# The half-integer shift in the tail of inverse-fourth-power increments

**At "the basis-set error is a sum of increments."** Let $E_N$ be the lowest Ritz energy of a Hamiltonian, bounded below, in the $N$th member of a nested sequence of basis spaces. Nesting makes $E_N$ nonincreasing, and the lower bound makes it converge to a limit $E_\infty$. The increment $d_N$ and the tail $T_N$ are defined with signs that make both nonnegative:

$$d_N=E_{N-1}-E_N,\qquad T_N=E_N-E_\infty=\sum_{n=N+1}^{\infty}d_n. \tag{1}$$

The last equality holds because the sum telescopes. The increment $d_N$ is already contained in $E_N$, so the tail starts at $N+1$.

Two laws are taken in turn as premises, each with a constant $a>0$ and each for every index beyond the cutoff:

$$d_n=a\,n^{-4}\quad\text{(cutoff }X\text{)},\qquad d_\ell=a\left(\ell+\tfrac12\right)^{-4}\quad\text{(cutoff }L\text{)}. \tag{2}$$

Call them the integer law and the partial-wave law. In partial-wave configuration interaction (CI), $L$ is the largest orbital angular momentum admitted, and the radial space is taken to be complete for each $\ell\le L$.

**At "both tails are the same sum."** For $p>1$ and $y>0$ define

$$S_p(y)=\sum_{k=0}^{\infty}\left(y+k+\tfrac12\right)^{-p}. \tag{3}$$

The points $x_k=y+k+\tfrac12$ are the midpoints of unit cells that cover the half-line $x\ge y$ without gap or overlap. Under the integer law the first omitted point is $x_0=X+1$, so $y=X+\tfrac12$. Under the partial-wave law it is $x_0=L+\tfrac32$, so $y=L+1$. The two tails are therefore

$$T_X=a\,S_4\left(X+\tfrac12\right),\qquad T_L=a\,S_4(L+1). \tag{4}$$

In both cases $y$ is the lower edge of the first omitted cell. Order symbols below refer to large cutoff, with all other parameters fixed.

**At "replace the sum by an integral."** Put $f(x)=x^{-p}$ and expand $f$ about the midpoint of one cell. The odd powers of the displacement $u$ integrate to zero, while $u^2$ and $u^4$ integrate to $1/12$ and $1/80$. Division by $2!$ and $4!$ gives

$$\int_{-1/2}^{1/2}f(x_k+u)\,du=f(x_k)+\frac{f''(x_k)}{24}+\frac{f^{(4)}(x_k)}{1920}+r_k.$$

By Taylor's theorem, $|r_k|$ is at most a constant times the largest value of $f^{(6)}$ in the cell, which is proportional to $(y+k)^{-p-6}$. Comparison with an integral gives $\sum_k(y+k)^{-p-6}\le y^{-p-6}+y^{-p-5}/(p+5)$, so the remainders add up to $O(y^{-p-5})$.

Write $M[f]=\sum_k f(x_k)$ for the midpoint sum and $J[f]=\int_y^\infty f\,dx$ for the integral. Sum the cell formula over $k$, and repeat the argument for $f''$ and $f^{(4)}$, stopping each time at the sixth derivative of $f$:

$$\begin{aligned}
J[f]&=M[f]+\tfrac1{24}M[f'']+\tfrac1{1920}M[f^{(4)}]+O(y^{-p-5}),\\
J[f'']&=M[f'']+\tfrac1{24}M[f^{(4)}]+O(y^{-p-5}),\\
J[f^{(4)}]&=M[f^{(4)}]+O(y^{-p-5}).
\end{aligned}$$

**At "by the Euler–Maclaurin formula."** The three relations form a triangular system. The third replaces $M[f^{(4)}]$ by $J[f^{(4)}]$, and the second then replaces $M[f'']$ by $J[f'']-J[f^{(4)}]/24$. Inserting both into the first gives

$$M[f]=J[f]-\frac{J[f'']}{24}+\left(\frac1{24^2}-\frac1{1920}\right)J[f^{(4)}]+O(y^{-p-5}).$$

The bracket equals $7/(8\cdot6!)$. The derivatives of $f$ vanish at infinity, so $J[f'']=-f'(y)$ and $J[f^{(4)}]=-f'''(y)$. The result is the midpoint form of the Euler–Maclaurin formula:

$$M[f]=\int_y^\infty f\,dx+\frac{f'(y)}{24}-\frac{7f'''(y)}{8\cdot6!}+O(y^{-p-5}). \tag{5}$$

It contains no term in $f(y)$, because the odd powers of $u$ dropped out of each cell. With $f'=-p\,x^{-p-1}$ and $f'''=-p(p+1)(p+2)\,x^{-p-3}$ it becomes

$$S_p(y)=\frac{1}{(p-1)\,y^{p-1}}-\frac{p}{24\,y^{p+1}}+\frac{7p(p+1)(p+2)}{8\cdot6!\,y^{p+3}}+O(y^{-p-5}). \tag{6}$$

Setting $p=4$ and $y=X+\tfrac12$ gives the tail of the integer law:

$$\boxed{T_X=a\left[\frac{1}{3\left(X+\frac12\right)^3}-\frac{1}{6\left(X+\frac12\right)^5}+\frac{7}{48\left(X+\frac12\right)^7}+O(X^{-9})\right]} \tag{7}$$

**At "the shift is one half."** Try an arbitrary fixed shift $s$, with expansion variable $z=X+s$. Let $\eta=y-z$, which here equals $\tfrac12-s$. The binomial series gives

$$\frac{1}{3(z+\eta)^3}=\frac1{3z^3}-\frac{\eta}{z^4}+\frac{2\eta^2}{z^5}+O(z^{-6}),$$

and the second term of (7) contributes $-1/(6z^5)$ to this order. Hence

$$S_4(z+\eta)=\frac1{3z^3}-\frac{\eta}{z^4}+\frac{2\eta^2-\frac16}{z^5}+O(z^{-6}). \tag{8}$$

The coefficient of $z^{-3}$ is independent of the shift. The coefficient of $z^{-4}$ vanishes at $s=\tfrac12$ and at no other value. For $s=0$, equation (8) reads

$$T_X=a\left[\frac1{3X^3}-\frac1{2X^4}+\frac1{3X^5}+O(X^{-6})\right].$$

The shift thus lowers the relative error of the leading term from order $X^{-1}$ to order $X^{-2}$.

**At "and so on."** An integral representation settles the higher orders. Insert $x^{-p}=\Gamma(p)^{-1}\int_0^\infty t^{p-1}e^{-xt}\,dt$ into (3). All integrands are positive, so the monotone convergence theorem allows sum and integral to be exchanged. The geometric series is $\sum_k e^{-(k+1/2)t}=1/[2\sinh(t/2)]$, and therefore

$$S_p(y)=\frac1{\Gamma(p)}\int_0^\infty t^{p-2}e^{-yt}g(t)\,dt,\qquad g(t)=\frac{t/2}{\sinh(t/2)}. \tag{9}$$

The function $g$ is bounded on the real axis and analytic at the origin. Watson's lemma then gives the asymptotic series of $S_p$ by termwise integration of the Taylor series of $g$, a term in $t^j$ producing a term in $y^{1-p-j}$. Since $g$ is even, the series of $S_4$ contains odd inverse powers of $y$ and no even ones. The shift that removes the fourth power also removes the sixth, the eighth and every later even power.

**At "for large cutoff."** Equation (9) also gives bounds at finite cutoff. Put $u=t/2$ and multiply the series of $\sinh u$ by $1-u^2/6$. For odd $q$ the coefficient of $u^q$ in the product is

$$\frac1{q!}\left[1-\frac{q(q-1)}6\right].$$

It is one for $q=1$, zero for $q=3$ and negative for $q\ge5$, so the product is less than $u$ for $u>0$.

With the multiplier $1-u^2/6+7u^4/360$, the bracket gains the term $7q(q-1)(q-2)(q-3)/360$. It now vanishes for both $q=3$ and $q=5$. For $q\ge7$ it is positive, because $(q-2)(q-3)\ge20$ makes the new term outweigh the negative one. This second product therefore exceeds $u$. Dividing both inequalities by $\sinh u$ gives

$$1-\frac{t^2}{24}<g(t)<1-\frac{t^2}{24}+\frac{7t^4}{8\cdot6!}\qquad(t>0).$$

In addition $g<1$, since $\sinh u>u$. Insert these bounds into (9) with $p=4$ and use $\int_0^\infty t^je^{-yt}dt=j!/y^{j+1}$. For every $y>0$,

$$\frac1{3y^3}-\frac1{6y^5}<S_4(y)<\frac1{3y^3},\qquad S_4(y)<\frac1{3y^3}-\frac1{6y^5}+\frac7{48y^7}. \tag{10}$$

The one-term formula overestimates the tail by less than the fraction $1/(2y^2)$ of its own value. The two-term formula underestimates the tail by less than $7a/(48y^7)$.

**At "the partial-wave tail goes with $L+1$."** The digamma function $\psi=\Gamma'/\Gamma$ obeys $\psi'(x)=\sum_{k\ge0}(x+k)^{-2}$ for $x>0$. The differentiated series converge locally uniformly, so termwise differentiation gives

$$\psi'''(x)=6\sum_{k\ge0}(x+k)^{-4},\qquad \psi^{(4)}(x)=-24\sum_{k\ge0}(x+k)^{-5}.$$

Comparison with (3) shows that $S_4(y)=\psi'''(y+\tfrac12)/6$ and $S_5(y)=-\psi^{(4)}(y+\tfrac12)/24$. With $y=L+1$, equations (4) and (6) give the tail of the partial-wave law in closed form and as a series:

$$\boxed{T_L=\frac a6\,\psi'''\!\left(L+\tfrac32\right)=a\left[\frac1{3(L+1)^3}-\frac1{6(L+1)^5}+\frac7{48(L+1)^7}+O(L^{-9})\right]} \tag{11}$$

Two halves add up in $L+1$: one belongs to the increment law, and the other comes from the summation. The argument $L+\tfrac32$ is the first omitted midpoint, whereas $L+1$ is the edge of its cell. Expanding in $z=L+\tfrac12$ instead corresponds to $\eta=\tfrac12$ in (8) and leaves the term $-a/(2z^4)$.

**At "the fourth-power term is gone."** This conclusion rests on the premise (2). Extend the partial-wave law by a fifth-power term with $b\ge0$:

$$d_\ell=a\left(\ell+\tfrac12\right)^{-4}+b\left(\ell+\tfrac12\right)^{-5}. \tag{12}$$

Its tail is $aS_4(L+1)+bS_5(L+1)$, that is,

$$T_L=\frac a6\,\psi'''\!\left(L+\tfrac32\right)-\frac b{24}\,\psi^{(4)}\!\left(L+\tfrac32\right). \tag{13}$$

Equation (6) gives $S_5(y)=1/(4y^4)-5/(24y^6)+O(y^{-8})$. Put $z=L+s$, so that $\eta=1-s$, and use (8) together with $(z+\eta)^{-4}=z^{-4}-4\eta z^{-5}+O(z^{-6})$. The tail takes the form $T_L=\sum_{j=3}^{6}c_jz^{-j}+O(z^{-7})$, with constants $c_j$ of which the first three are

$$c_3=\frac a3,\qquad c_4=\frac b4-a\eta,\qquad c_5=a\left(2\eta^2-\frac16\right)-b\eta. \tag{14}$$

At $s=1$ the fourth-power term produced by summing the $a$ increments is absent, but the $b$ increments supply one of their own. The total coefficient $c_4$ vanishes at

$$s_*=1-\frac{b}{4a}. \tag{15}$$

The integer law agrees with this. Its increments can be written with $n^{-4}=(n+\tfrac12)^{-4}+2(n+\tfrac12)^{-5}+O(n^{-6})$, and the last term affects the tail from the fifth power on. Thus $b=2a$, and (15) returns the shift $\tfrac12$.

**At "eliminate the constant from two energies."** Let (12) hold for $\ell\ge L$, and let $z=L+s>1$. Require the form $\tilde E+K(N+s)^{-3}$ to reproduce $E_N$ at $N=L-1$ and $N=L$. Multiplying each condition by its $(N+s)^3$ and subtracting removes $K$:

$$\tilde E=\frac{z^3E_L-(z-1)^3E_{L-1}}{z^3-(z-1)^3}.$$

The two weights add up to one, so $E_\infty$ passes through unchanged. With $T_{L-1}=T_L+d_L$, the extrapolation error $\varepsilon=\tilde E-E_\infty$ is

$$\varepsilon=\frac{z^3T_L-(z-1)^3T_{L-1}}{z^3-(z-1)^3}=T_L-\frac{(z-1)^3}{z^3-(z-1)^3}\,d_L. \tag{16}$$

A positive $\varepsilon$ means that the estimate lies above the limit.

Introduce $m=z-\tfrac12$, so that $z(z-1)=m^2-\tfrac14$ and the denominator is $3m^2+\tfrac14$. In the numerator of the first form, $c_3$ cancels. The $c_4$ term gives $-c_4/(m^2-\tfrac14)$, the $c_5$ term gives $-2mc_5/(m^2-\tfrac14)^2$, and the $c_6$ term and the remainder give $O(m^{-4})$. Therefore

$$\varepsilon=-\frac{c_4}{3m^4}-\frac{2c_5}{3m^5}+O(m^{-6}). \tag{17}$$

Inserting (14) for the two distinguished shifts gives

$$\varepsilon\big|_{s=1}=-\frac{b}{12m^4}+\frac{a}{9m^5}+O(m^{-6}),\qquad \varepsilon\big|_{s=s_*}=\left(\frac a9+\frac{b^2}{12a}\right)\frac1{m^5}+O(m^{-6}). \tag{18}$$

For $b=0$ the two shifts coincide and the error is of fifth order, while any other shift leaves the fourth-order error $a(1-s)/(3m^4)$.

**Numerical illustration: Li⁺ truncated at $L=4$ to $8$.** For the nonrelativistic singlet $S$ ground state of a two-electron atom with a clamped nucleus and complete radial spaces, the Schwartz–Hill partial-wave law has the form (12) up to terms of order $\ell^{-6}$. Define a model of the Li⁺ CI sequence by imposing (12) for all $\ell\ge5$, with the assumed coefficients $a$ = 0.05 hartree and $b$ = 0.01 hartree. All numbers below belong to this model.

The first table gives the part $aS_4(L+1)$ of the tail and three approximations to it, in microhartree.

| $L$ | $\frac a6\psi'''(L+\frac32)$ | One term of (11) | Two terms of (11) | $\frac a3(L+\frac12)^{-3}$ |
|---|---|---|---|---|
| 4 | 130.755 | 133.333 | 130.667 | 182.899 |
| 5 | 76.114 | 77.160 | 76.089 | 100.175 |
| 6 | 48.104 | 48.591 | 48.095 | 60.689 |
| 7 | 32.301 | 32.552 | 32.298 | 39.506 |
| 8 | 22.723 | 22.862 | 22.721 | 27.139 |

The closed form lies between the one-term and two-term values, as (10) requires. The one-term value exceeds it by 2.0% at $L=4$ and by 0.61% at $L=8$. With $L+\tfrac12$ in place of $L+1$, the excesses are 40% and 19%.

The second table gives the full tail (13) and the extrapolation error (16), also in microhartree. Equation (15) yields $s_*$ = 0.95.

| $L-1,\ L$ | $T_L$ | $\varepsilon$, $s=0$ | $\varepsilon$, $s=\frac12$ | $\varepsilon$, $s=1$ | $\varepsilon$, $s=s_*$ |
|---|---|---|---|---|---|
| 4, 5 | 78.000 | 18.587 | 9.425 | 0.214 | 1.137 |
| 5, 6 | 49.128 | 9.468 | 4.753 | 0.022 | 0.496 |
| 6, 7 | 32.904 | 5.310 | 2.646 | -0.024 | 0.243 |
| 7, 8 | 23.100 | 3.202 | 1.586 | -0.032 | 0.130 |

For each pair, $s=1$ gives the smallest absolute error of the four shifts. It does better than $s_*$ here because its two terms in (18) have opposite signs. They cancel at $m=4a/(3b)$ = 6.67, between the values $m=L+\tfrac12$ for $L=6$ and $L=7$, where the tabulated error changes sign. The higher order of $s_*$ prevails at larger cutoff: at $L=20$ the same model gives −0.0032 microhartree for $s=1$ and the smaller absolute error of 0.0016 microhartree for $s=s_*$.

A sharp dip marks the sign change for $s=1$ in the figure, which shows the absolute value of the error (16) for the four shifts, with $L$ treated as continuous, $a$ = 0.05 hartree and $b$ = 0.01 hartree. At large cutoff the curve for $s_*$ falls as $L^{-5}$ and the other three only as $L^{-4}$. It therefore crosses the curve for $s=1$ and is the lowest from there on.

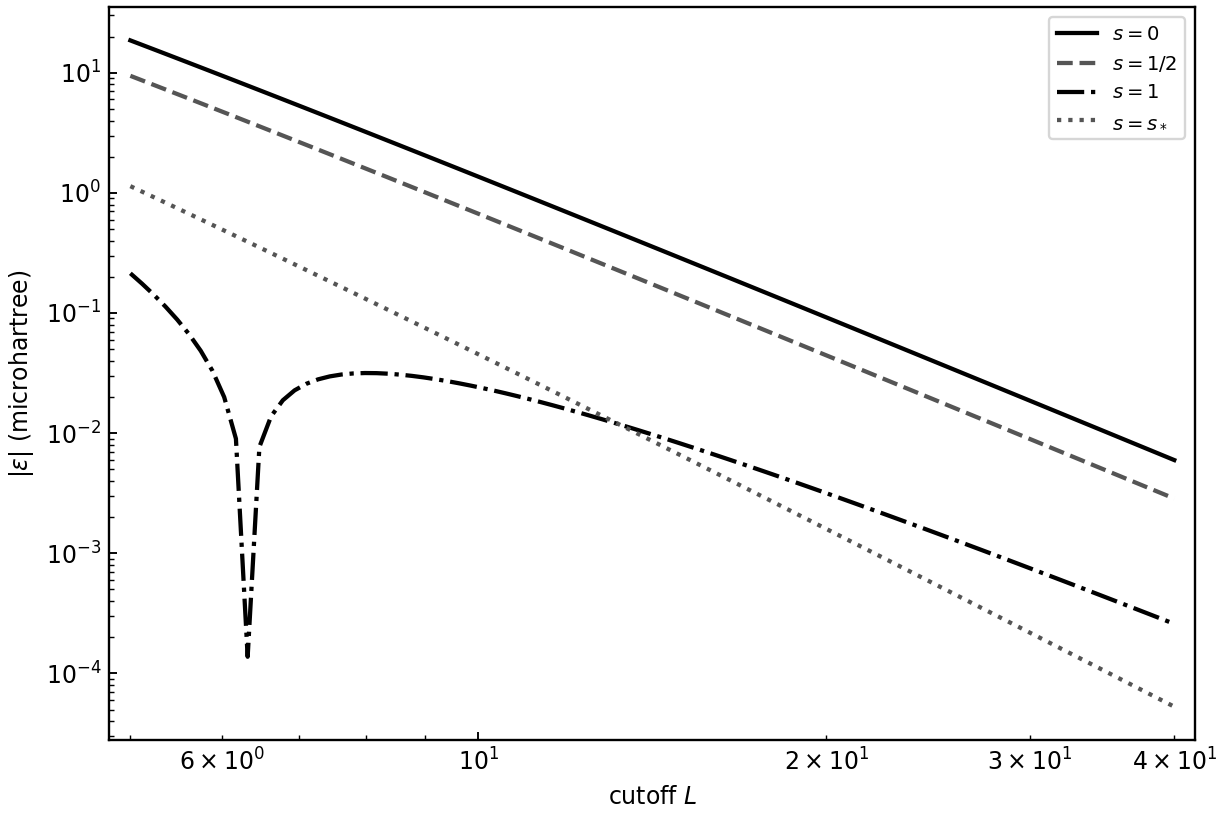

